\section{Scale length of a macaroni cell with flux through the core filler}

\subsection{Geometry, conventions and premises}

A macaroni cell is a gate-all-around transistor whose channel is a semiconductor tube around a dielectric core. Its scale length is the distance over which a disturbance of the potential, imposed at one end of the channel, decays along the axis by a factor $e$. We derive this length with the axial flux in the core retained, and for a core that may contain an air gap left by incomplete filling.

We use SI units and cylindrical coordinates $(r,z)$. The vacuum permittivity is $\varepsilon_0$, and every other $\varepsilon$ is a relative permittivity. The semiconductor shell occupies $a<r<R$ and has thickness $t=R-a$. The filler lines its inner wall in $b<r<a$ and leaves a void in $r<b$. The gate dielectric extends from $R$ to the gate at $R_g$. Thus
\begin{equation}
\varepsilon(r)=
\begin{cases}
\varepsilon_v, & 0\le r<b \quad\text{(void)},\\
\varepsilon_l, & b<r<a \quad\text{(filler lining)},\\
\varepsilon_s, & a<r<R \quad\text{(shell)},\\
\varepsilon_{\rm ox}, & R<r<R_g \quad\text{(gate dielectric)},
\end{cases}
\label{eq:profile}
\end{equation}
and we take $0<\varepsilon_v\le\varepsilon_l<\varepsilon_s$. The region $r<a$ is called the core and the region $r<R$ the pillar. Complete filling corresponds to $b=0$, an empty core to $b=a$, and a solid semiconductor pillar to $a=0$. The premises are the following.

\begin{enumerate}
\item[P1.] The four regions are coaxial, linear and isotropic, and they keep their radii over the gate length $0<z<L$. Nothing depends on the azimuth.
\item[P2.] The cell is below threshold, in the sense that mobile carriers are left out of the charge density. The shell carries a fixed charge $Q_s$ per unit length. The gate dielectric carries a stored charge $Q_t$ per unit length on a thin sheet at $r=R_t$, with $R<R_t<R_g$ and $Q_t<0$ for electrons. Both charges are independent of $z$. The core and the interfaces are uncharged.
\item[P3.] The gate is an equipotential at $V_g$, with the flat-band offset absorbed in $V_g$. The potential is prescribed on the planes $z=0$ and $z=L$, where it takes the values $V_0$ and $V_L$ across the pillar.
\item[P4.] The potential is nearly uniform across the shell and its core, so that its value at $r=R$ may be replaced by its mean over the pillar.
\item[P5.] Axial flux in the gate dielectric is omitted.
\end{enumerate}

Premises P1--P3 define the two-dimensional problem. Adding P4 and P5 defines the reduced model. Under P1 the electrostatic potential $\phi(r,z)$ obeys Poisson's equation with charge density $\rho$,
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(\varepsilon r\frac{\partial\phi}{\partial r}\right)+\varepsilon\frac{\partial^2\phi}{\partial z^2}=-\frac{\rho}{\varepsilon_0}.
\label{eq:poisson}
\end{equation}
The potential is regular on the axis. Because the interfaces are uncharged, $\phi$ and $\varepsilon\,\partial\phi/\partial r$ are continuous at $r=b$, $a$ and $R$.

\subsection{Flux balance for a slice of the pillar}

The displacement flux that passes inward through a cylinder of radius $r$, per unit length, is
\begin{equation}
\Phi(r,z)=2\pi\varepsilon_0\,\varepsilon(r)\,r\,\frac{\partial\phi}{\partial r}.
\label{eq:flux}
\end{equation}
It vanishes on the axis and is continuous at the three interfaces. Multiplying Eq.~\eqref{eq:poisson} by $2\pi\varepsilon_0 r$ gives
\begin{equation}
\frac{\partial\Phi}{\partial r}+2\pi\varepsilon_0\,\varepsilon r\,\frac{\partial^2\phi}{\partial z^2}=-2\pi r\rho .
\label{eq:local}
\end{equation}
We integrate this equation over the void, the lining and the shell, and add the three results. The values of $\Phi$ at $b$ and at $a$ cancel in pairs. Since neither the radii nor the permittivities depend on $z$, the axial derivatives can be taken outside the integral:
\begin{equation}
\Phi(R,z)+2\pi\varepsilon_0\frac{d^2}{dz^2}\int_0^R\varepsilon\,\phi\,r\,dr=-Q_s .
\label{eq:slice}
\end{equation}

The integral in Eq.~\eqref{eq:slice} selects the mean that is meant in P4, namely the mean weighted by the permittivity,
\begin{equation}
\psi(z)=\frac{2}{S}\int_0^R\varepsilon\,\phi\,r\,dr,\qquad S=2\int_0^R\varepsilon\,r\,dr .
\label{eq:mean}
\end{equation}
With the profile of Eq.~\eqref{eq:profile}, the normalising factor is
\begin{equation}
\begin{aligned}
S&=\varepsilon_v b^2+\varepsilon_l(a^2-b^2)+\varepsilon_s(R^2-a^2)\\
&=\varepsilon_s(R^2-a^2)+\varepsilon_f a^2 ,
\end{aligned}
\label{eq:S}
\end{equation}
where the second line introduces the effective permittivity of the core,
\begin{equation}
\varepsilon_f=(1-f)\,\varepsilon_l+f\,\varepsilon_v,\qquad f=\frac{b^2}{a^2}.
\label{eq:epsf}
\end{equation}
The void and the lining therefore enter in proportion to their cross-sectional areas, $f$ being the void fraction of the core. In terms of $\psi$, with primes denoting derivatives with respect to the argument, Eq.~\eqref{eq:slice} reads
\begin{equation}
\pi\varepsilon_0 S\,\psi''+\Phi(R,z)=-Q_s .
\label{eq:balance}
\end{equation}
This is Gauss's law for a slice: the axial displacement flux through the pillar is $-\pi\varepsilon_0S\psi'$, and its increase per unit length equals the enclosed charge plus the flux entering through the wall. Neither P4 nor P5 has been used so far.

Stopping the integration of Eq.~\eqref{eq:local} at $r=a$ shows how the core acts on the shell. For a potential that is uniform across the pillar,
\begin{equation}
\Phi(a,z)=-\pi\varepsilon_0\,\varepsilon_f a^2\,\psi'' .
\label{eq:inner}
\end{equation}
Wherever the potential is curved along the axis, flux crosses the inner wall of the shell and is carried along the core. Imposing zero radial field on that wall would amount to setting $\varepsilon_f=0$.

\subsection{Radial flux through the gate dielectric}

Equation~\eqref{eq:balance} is closed by expressing $\Phi(R,z)$ through the potential. Under P5 the second term of Eq.~\eqref{eq:local} is dropped for $R<r<R_g$. The flux is then independent of $r$ on either side of the stored sheet and jumps by $-Q_t$ across it. It equals $\Phi(R,z)$ for $r<R_t$ and $\Phi(R,z)-Q_t$ for $r>R_t$. Solving Eq.~\eqref{eq:flux} for $\partial\phi/\partial r$ and integrating from the shell to the gate gives
\begin{equation}
V_g-\phi(R,z)=\frac{\Phi(R,z)\,\ell-Q_t\ln(R_g/R_t)}{2\pi\varepsilon_0\varepsilon_{\rm ox}},\qquad \ell=\ln\frac{R_g}{R}.
\label{eq:drop}
\end{equation}
We define the gate capacitance per unit length and the voltage shift due to the stored charge by
\begin{equation}
C=\frac{2\pi\varepsilon_0\varepsilon_{\rm ox}}{\ell},\qquad
V_q=-\frac{Q_t\ln(R_g/R_t)}{2\pi\varepsilon_0\varepsilon_{\rm ox}},
\label{eq:C}
\end{equation}
so that $V_q>0$ for stored electrons. Equation~\eqref{eq:drop} becomes
\begin{equation}
\Phi(R,z)=C\,[V_g-V_q-\phi(R,z)].
\label{eq:gateflux}
\end{equation}

\subsection{The axial equation and its scale length}

Premise P4 now replaces $\phi(R,z)$ by $\psi(z)$ in Eq.~\eqref{eq:gateflux}. The replacement concerns the value of the potential at the wall; the radial flux there is retained. Substitution in Eq.~\eqref{eq:balance} yields
\begin{equation}
\pi\varepsilon_0S\,\psi''+C\,(V_g-V_q-\psi)=-Q_s .
\label{eq:closed}
\end{equation}
Dividing by $C$ and collecting the terms that do not depend on $z$, we obtain
\begin{equation}
\lambda_0^2\,\psi''=\psi-\psi_\infty,\qquad \psi_\infty=V_g-V_q+\frac{Q_s}{C},
\label{eq:axial}
\end{equation}
with $\lambda_0^2=\pi\varepsilon_0S/C$. Inserting Eqs.~\eqref{eq:S} and \eqref{eq:C} gives the scale length under P1--P5,
\begin{equation}
\boxed{\;\lambda_0^2=\frac{\varepsilon_s(R^2-a^2)+\varepsilon_f a^2}{2\varepsilon_{\rm ox}}\,\ln\frac{R_g}{R}\;}
\label{eq:lambda}
\end{equation}
The homogeneous solutions of Eq.~\eqref{eq:axial} are $e^{\pm z/\lambda_0}$, so $\lambda_0$ is the decay length sought. The charges enter $\psi_\infty$ and are absent from $\lambda_0$, whereas the core enters $\lambda_0$ and is absent from $\psi_\infty$.

The solution that takes the end values of P3 is
\begin{equation}
\psi(z)=\psi_\infty+(V_0-\psi_\infty)\frac{\sinh[(L-z)/\lambda_0]}{\sinh(L/\lambda_0)}+(V_L-\psi_\infty)\frac{\sinh(z/\lambda_0)}{\sinh(L/\lambda_0)}.
\label{eq:solution}
\end{equation}
At the middle of the gate the identity $\sinh 2y=2\sinh y\cosh y$ reduces it to
\begin{equation}
\psi(L/2)=(1-2\kappa)\,\psi_\infty+\kappa\,(V_0+V_L),\qquad
\kappa=\frac{1}{2\cosh(L/2\lambda_0)} .
\label{eq:middle}
\end{equation}
Define the threshold voltage $V_T$ as the gate voltage at which $\psi(L/2)$ reaches a fixed value. Since $V_g$ and $V_q$ occur in the combination $V_g-V_q$, the stored charge shifts $V_T$ by $V_q$ whatever the core contains. Holding $\psi(L/2)$ fixed while $V_L$ changes gives
\begin{equation}
\frac{\partial V_T}{\partial V_L}=-\frac{\kappa}{1-2\kappa}=-\frac{1}{4\sinh^2(L/4\lambda_0)} .
\label{eq:coupling}
\end{equation}
This coupling is a function of $L/\lambda_0$. In the reduced model, the gate length needed to keep it at a prescribed value is therefore proportional to $\lambda_0$.

\subsection{The limit that the filler sets on thinning}

Let the shell be thinned from the inside, with $R$, $R_g$ and the void fraction $f$ held fixed, so that $\ell$ and $\varepsilon_f$ are constants. With $R^2-a^2=t(2R-t)$, Eq.~\eqref{eq:lambda} becomes
\begin{equation}
\lambda_0^2=\frac{\ell}{2\varepsilon_{\rm ox}}\left[\varepsilon_fR^2+(\varepsilon_s-\varepsilon_f)\,t\,(2R-t)\right].
\label{eq:thin}
\end{equation}
The product $t(2R-t)$ increases on $0<t<R$, and $\varepsilon_s>\varepsilon_f$. Thinning thus shortens $\lambda_0$ monotonically, from the value $\lambda_s$ of the solid pillar at $t=R$ towards a floor $\lambda_f$ as $t\to0$:
\begin{equation}
\lambda_s=R\sqrt{\frac{\varepsilon_s\ell}{2\varepsilon_{\rm ox}}},\qquad
\lambda_f=R\sqrt{\frac{\varepsilon_f\ell}{2\varepsilon_{\rm ox}}} .
\label{eq:floor}
\end{equation}
We measure the gain from thinning by $G=\lambda_s/\lambda_0$. In terms of the fraction $\tau=1-a^2/R^2$ of the pillar that is semiconductor,
\begin{equation}
G=\left[\tau+(1-\tau)\frac{\varepsilon_f}{\varepsilon_s}\right]^{-1/2}<\sqrt{\frac{\varepsilon_s}{\varepsilon_f}}\qquad(0<\tau\le1).
\label{eq:gain}
\end{equation}
With the core flux left out, the gain would be $\tau^{-1/2}$ and would grow without bound. The ceiling arises because thinning replaces semiconductor by a medium that still carries axial flux.

The approach to the floor follows from differentiating Eq.~\eqref{eq:thin}:
\begin{equation}
\frac{d\ln\lambda_0}{d\ln t}=\frac{(\varepsilon_s-\varepsilon_f)\,t\,(R-t)}{S}.
\label{eq:slope}
\end{equation}
As $t\to0$ this slope tends to zero for any $\varepsilon_f>0$, while for $\varepsilon_f=0$ it would tend to $1/2$. To locate the change between the two behaviours, consider the share of the axial flux in the pillar that the core carries,
\begin{equation}
\eta=\frac{\varepsilon_fa^2}{S}.
\label{eq:share}
\end{equation}
It equals $1/2$ when $\varepsilon_fa^2=\varepsilon_s(R^2-a^2)$, that is, when $a^2=\varepsilon_sR^2/(\varepsilon_s+\varepsilon_f)$. The corresponding thickness $t_*$ and scale length satisfy
\begin{equation}
t_*=R\left(1-\sqrt{\frac{\varepsilon_s}{\varepsilon_s+\varepsilon_f}}\right),\qquad
\frac{\lambda_0(t_*)}{\lambda_f}=\sqrt{\frac{2\varepsilon_s}{\varepsilon_s+\varepsilon_f}}<\sqrt2 .
\label{eq:tstar}
\end{equation}
All further thinning below $t_*$ therefore shortens $\lambda_0$ by a factor smaller than $\sqrt2$.

A void lowers $\varepsilon_f$ when $\varepsilon_v<\varepsilon_l$, and with it both the floor and $t_*$. Its effect at fixed shell thickness is seen by rearranging Eq.~\eqref{eq:S} as
\begin{equation}
S=\varepsilon_sR^2-(\varepsilon_s-\varepsilon_l)\,a^2-(\varepsilon_l-\varepsilon_v)\,b^2 .
\label{eq:Svoid}
\end{equation}
Dividing by the value at $b=0$, and writing $\eta_0$ for the share of Eq.~\eqref{eq:share} in the completely filled cell, we find
\begin{equation}
\frac{\lambda_0(b)}{\lambda_0(0)}=\left[1-\eta_0\,f\left(1-\frac{\varepsilon_v}{\varepsilon_l}\right)\right]^{1/2}.
\label{eq:void}
\end{equation}
Because $\eta_0$ increases with $a$, a given void fraction has a larger relative effect in a thinner shell. Equation~\eqref{eq:Svoid} also shows that a cell with a void has the same $\lambda_0$ as a completely filled cell of inner radius $a_{\rm eq}$, where
\begin{equation}
a_{\rm eq}^2=a^2+\frac{\varepsilon_l-\varepsilon_v}{\varepsilon_s-\varepsilon_l}\,b^2 ,
\label{eq:equivalent}
\end{equation}
provided that $a_{\rm eq}<R$.

\subsection{Bounds from the two-dimensional problem}

We now drop P4 and P5 in order to determine what they change. The difference of two solutions of Eq.~\eqref{eq:poisson} with the same charges and gate voltage, but different end potentials, obeys the homogeneous equation and vanishes on the gate. Separation of variables gives modes $u(r)\,e^{\pm z/\lambda}$ with
\begin{equation}
(\varepsilon r u')'+\frac{\varepsilon r}{\lambda^2}\,u=0,\qquad u'(0)=0,\qquad u(R_g)=0,
\label{eq:mode}
\end{equation}
where $u$ and $\varepsilon u'$ are continuous. This is a Sturm--Liouville problem with positive, piecewise constant $\varepsilon$. Its modes form a complete set with decay lengths $\lambda_1>\lambda_2>\dots$, and the first mode $u_1$ can be chosen positive on $0\le r<R_g$. The scale length of the two-dimensional problem is $\lambda_1$, that of the most slowly decaying mode.

\paragraph{Lower bound.}
Multiplying Eq.~\eqref{eq:mode} by $u$ and integrating by parts expresses $\lambda^2$ as a ratio of two integrals. By the Rayleigh principle, any continuous, piecewise smooth, nonzero function $v$ with $v(R_g)=0$ satisfies
\begin{equation}
\lambda_1^2\ge\frac{N[v]}{K[v]},\qquad
N[v]=\int_0^{R_g}\varepsilon v^2r\,dr,\qquad
K[v]=\int_0^{R_g}\varepsilon v'^2r\,dr,
\label{eq:rayleigh}
\end{equation}
with equality for $v=u_1$. We choose the profile implied by P4 and P5: $v=1$ in the pillar and $v=\ln(R_g/r)/\ell$ in the gate dielectric. Then $K=\varepsilon_{\rm ox}/\ell$. The pillar contributes $S/2$ to $N$, and hence $\lambda_0^2$ to the quotient. The gate dielectric adds to the quotient a positive term, evaluated by substituting $r=R_ge^{-y}$:
\begin{equation}
\delta_{\rm ox}=\frac{R_g^2}{\ell}\int_0^\ell y^2e^{-2y}\,dy=\frac{R_g^2-R^2(1+2\ell+2\ell^2)}{4\ell}.
\label{eq:delta}
\end{equation}
Thus $\lambda_1^2\ge\lambda_0^2+\delta_{\rm ox}$, and Eq.~\eqref{eq:lambda} underestimates $\lambda_1$.

\paragraph{Upper bound.}
Put $P=-\varepsilon ru_1'$. One integration of Eq.~\eqref{eq:mode} from the axis gives
\begin{equation}
P(r)=\frac{1}{\lambda_1^2}\int_0^r\varepsilon(s)\,u_1(s)\,s\,ds .
\label{eq:P}
\end{equation}
Since $u_1$ is positive, $P$ is positive and increasing for $r>0$, and so $u_1$ decreases outward. Replacing $u_1(s)$ by its largest value $u_1(0)$ gives
\begin{equation}
-u_1'(r)\le\frac{u_1(0)}{\lambda_1^2}\,\frac{m(r)}{\varepsilon r},\qquad m(r)=\int_0^r\varepsilon(s)\,s\,ds .
\label{eq:gradient}
\end{equation}
Integrated from the axis to the gate, the left side equals $u_1(0)$, so that
\begin{equation}
\lambda_1^2\le\int_0^{R_g}\frac{m(r)}{\varepsilon r}\,dr .
\label{eq:upper}
\end{equation}
In a layer $r_1<r<r_2$ of constant permittivity, $m(r)=m(r_1)+\varepsilon(r^2-r_1^2)/2$. The layer therefore contributes
\begin{equation}
\frac{r_2^2-r_1^2}{4}+\left[\frac{m(r_1)}{\varepsilon}-\frac{r_1^2}{2}\right]\ln\frac{r_2}{r_1}
\label{eq:layer}
\end{equation}
to the integral, and the void contributes $b^2/4$. We insert $m(b)=\varepsilon_vb^2/2$, $m(a)=\varepsilon_fa^2/2$ and $m(R)=S/2$. The pillar then gives $\Delta_p$ and the gate dielectric gives $\lambda_0^2+\Delta_{\rm ox}$, where
\begin{equation}
\begin{aligned}
\Delta_p&=\frac{R^2}{4}-\left(1-\frac{\varepsilon_v}{\varepsilon_l}\right)\frac{b^2}{2}\ln\frac{a}{b}-\left(1-\frac{\varepsilon_f}{\varepsilon_s}\right)\frac{a^2}{2}\ln\frac{R}{a},\\
\Delta_{\rm ox}&=\frac{R_g^2-R^2(1+2\ell)}{4}=\int_R^{R_g}r\ln\frac{R_g}{r}\,dr .
\end{aligned}
\label{eq:Deltas}
\end{equation}
The logarithmic terms in $\Delta_p$ vanish in the limits $b\to0$ and $a\to0$, respectively. The two bounds combine into
\begin{equation}
\lambda_-^2\equiv\lambda_0^2+\delta_{\rm ox}\;\le\;\lambda_1^2\;\le\;\lambda_0^2+\Delta_p+\Delta_{\rm ox}\equiv\lambda_+^2 .
\label{eq:bounds}
\end{equation}

For the slowest mode, each term added in the upper bound controls one premise. Integrating Eq.~\eqref{eq:gradient} across the pillar bounds the variation of $u_1$ that P4 omits. In the gate dielectric, $P(r)\le P(R_g)$ implies $u_1(r)\le P(R_g)\ln(R_g/r)/\varepsilon_{\rm ox}$; inserted in Eq.~\eqref{eq:P}, this bounds the change of radial flux that P5 omits. The results are
\begin{equation}
1-\frac{u_1(R)}{u_1(0)}\le\frac{\Delta_p}{\lambda_1^2}\le\frac{\Delta_p}{\lambda_0^2},\qquad
1-\frac{P(R)}{P(R_g)}\le\frac{\Delta_{\rm ox}}{\lambda_1^2}\le\frac{\Delta_{\rm ox}}{\lambda_0^2}.
\label{eq:premises}
\end{equation}
If $\Delta_p+\Delta_{\rm ox}\ll\lambda_0^2$, both of these relative variations of the slowest mode are small, and Eq.~\eqref{eq:bounds} gives $\lambda_1\simeq\lambda_0$. Multiplying the three permittivities of the pillar by a common factor multiplies $\lambda_0^2$ by that factor and leaves $\Delta_p$ and $\Delta_{\rm ox}$ unchanged. Hence $\lambda_1/\lambda_0\to1$ as the factor grows.

\paragraph{The limit on thinning without P4 and P5.}
Since $\lambda_1>\lambda_0>\lambda_f$, the floor of Eq.~\eqref{eq:floor} is also a lower bound in the two-dimensional problem. A ceiling on the gain follows as well. Let $\varepsilon_{\min}$ be the smallest permittivity present in the core, and use the first mode of the solid pillar as the trial function for the hollow one. Hollowing does not raise $K$, and it leaves $N$ at no less than $\varepsilon_{\min}/\varepsilon_s$ times its former value. Equation~\eqref{eq:rayleigh} then gives
\begin{equation}
\frac{\lambda_1(\text{solid})}{\lambda_1(\text{hollow})}\le\sqrt{\frac{\varepsilon_s}{\varepsilon_{\min}}},
\label{eq:fullgain}
\end{equation}
which for a homogeneous core is the ceiling of Eq.~\eqref{eq:gain}.

\paragraph{Equation for $\lambda_1$.}
With $k=1/\lambda$, Eq.~\eqref{eq:mode} is Bessel's equation of order zero in each region. Its solution is $u=AJ_0(kr)+BY_0(kr)$, with $u'=-kw$ and $w=AJ_1(kr)+BY_1(kr)$. Regularity on the axis allows $(A,B)=(1,0)$ in the innermost region. At an interface of radius $r_i$, let $x=kr_i$ and let the subscripts $-$ and $+$ denote the inner and outer sides. The coefficients change according to
\begin{equation}
\begin{aligned}
A_+&=A_-+\frac{\pi x}{2}\left(\frac{\varepsilon_-}{\varepsilon_+}-1\right)w_-\,Y_0(x),\\
B_+&=B_--\frac{\pi x}{2}\left(\frac{\varepsilon_-}{\varepsilon_+}-1\right)w_-\,J_0(x).
\end{aligned}
\label{eq:recurrence}
\end{equation}
The added terms cancel in $u$, and by the Wronskian relation $J_1Y_0-J_0Y_1=2/(\pi x)$ they give $\varepsilon_+w_+=\varepsilon_-w_-$, so both continuity conditions are met. Applying Eq.~\eqref{eq:recurrence} at $b$, $a$ and $R$ in turn yields the coefficients in the gate dielectric. Then $1/\lambda_1$ is the smallest positive root $k$ of
\begin{equation}
A_{\rm ox}(k)\,J_0(kR_g)+B_{\rm ox}(k)\,Y_0(kR_g)=0 .
\label{eq:root}
\end{equation}

\subsection{Numerical illustration: an air-gap core}

Consider a model cell in which every parameter is assumed, so that the results are those of the model. The radii are $R=30$~nm and $R_g=50$~nm. The permittivities are $\varepsilon_s=12$, $\varepsilon_{\rm ox}=4$ and $\varepsilon_l=4$, with $\varepsilon_v=1$ for the air gap. The shell is either 10~nm or 5~nm thick. The core is either completely filled or left with an air gap of radius ratio $b/a=0.8$.

For these values $\ell=0.511$. The air gap has the void fraction $f=0.64$, and by Eq.~\eqref{eq:epsf} it lowers $\varepsilon_f$ from 4 to 2.08. The terms belonging to the gate dielectric are $\delta_{\rm ox}=103$~nm$^2$ and $\Delta_{\rm ox}=170$~nm$^2$ for all the cells. Table~\ref{tab:lengths} lists the resulting lengths.

\begin{table}[ht]
\centering
\caption{Scale lengths of the model cell, in nm: $\lambda_0$ from Eq.~\eqref{eq:lambda}, the bounds $\lambda_\mp$ from Eq.~\eqref{eq:bounds}, and $\lambda_1$ from Eq.~\eqref{eq:root}.}
\label{tab:lengths}
\begin{tabular}{lccccc}
\hline
Core & $t$ (nm) & $\lambda_0$ & $\lambda_-$ & $\lambda_1$ & $\lambda_+$\\
\hline
none (solid) & 30 & 26.3 & 28.2 & 30.0 & 32.9\\
filled & 10 & 22.0 & 24.3 & 25.3 & 28.7\\
air gap & 10 & 20.9 & 23.2 & 24.0 & 27.3\\
filled & 5 & 19.2 & 21.8 & 23.0 & 27.0\\
air gap & 5 & 17.1 & 19.9 & 20.6 & 24.7\\
\hline
\end{tabular}
\end{table}

In the reduced model, the filled core carries 21\% of the axial flux inside the pillar for the thicker shell and 43\% for the thinner one. The thinner filled cell gains a factor $G=1.36$ over the solid pillar, whereas omitting the core flux would give 1.81. No thinning can take the filled cell below $\lambda_f=15.2$~nm or raise its gain above 1.73. The air gap lowers the floor to 10.9~nm, raises the ceiling to 2.40, and moves $t_*$ from 4.02~nm to 2.30~nm.

At fixed thickness, Eq.~\eqref{eq:void} shows that the air gap shortens $\lambda_0$ by 5.2\% for the thicker shell and by 10.9\% for the thinner one. By Eq.~\eqref{eq:coupling}, the gate length needed for a prescribed threshold coupling falls by the same percentages. According to Eq.~\eqref{eq:equivalent}, a completely filled cell would need a shell of 2.2~nm to match the 5~nm shell with the air gap.

In every row $\lambda_1$ lies between its two bounds. The length $\lambda_0$ falls short of it by 12\% for the solid pillar and by 17\% for the thinner shell with the air gap. The air gap shortens $\lambda_1$ by 5.2\% for the thicker shell and by 10.6\% for the thinner one, so its effect is larger in the thinner shell in the two-dimensional problem too. Relative to the solid pillar, the thinner shell with the air gap gains a factor 1.53 in $\lambda_0$ and 1.46 in $\lambda_1$, both below the factor 1.81 that the reduced model would give for a core carrying no flux.

As the shell is thinned, $\lambda_0$ falls from the solid-pillar value of 26.3 nm to a floor at $t\to0$, 15.2 nm for the filled core and 10.9 nm with the air gap, whereas without core flux it would fall to zero. The curves in the figure follow Eq.~\eqref{eq:thin} for the model cell, with $R=30$ nm, $R_g=50$ nm and, for the air gap, $b/a=0.8$ held fixed. The points are the two-dimensional lengths $\lambda_1$ of Table~\ref{tab:lengths}, which lie above the corresponding curves but show the same shortening with thinning and with the air gap.

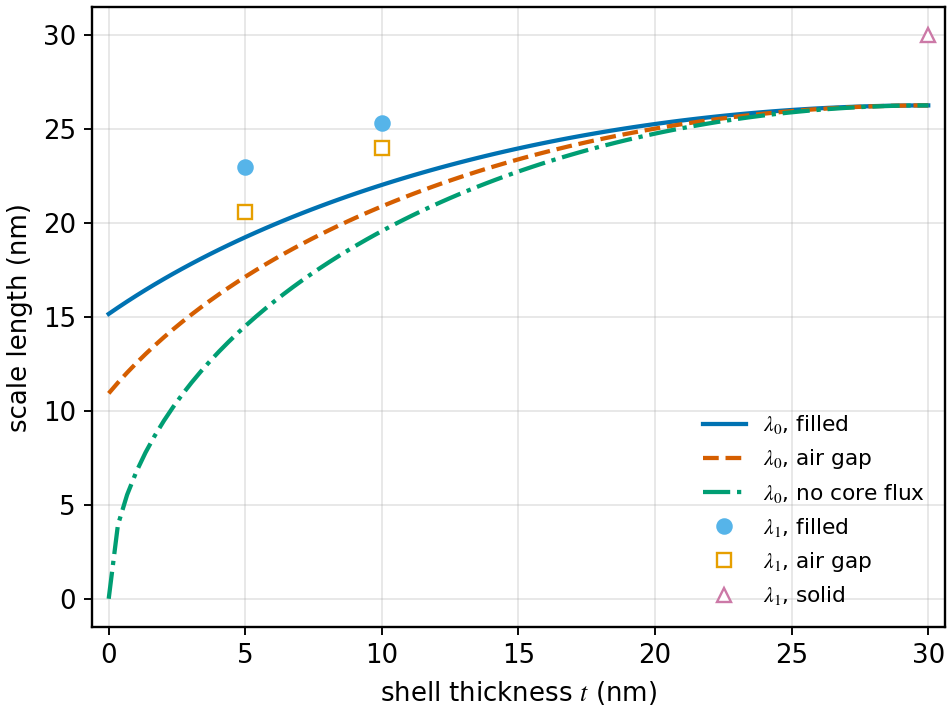

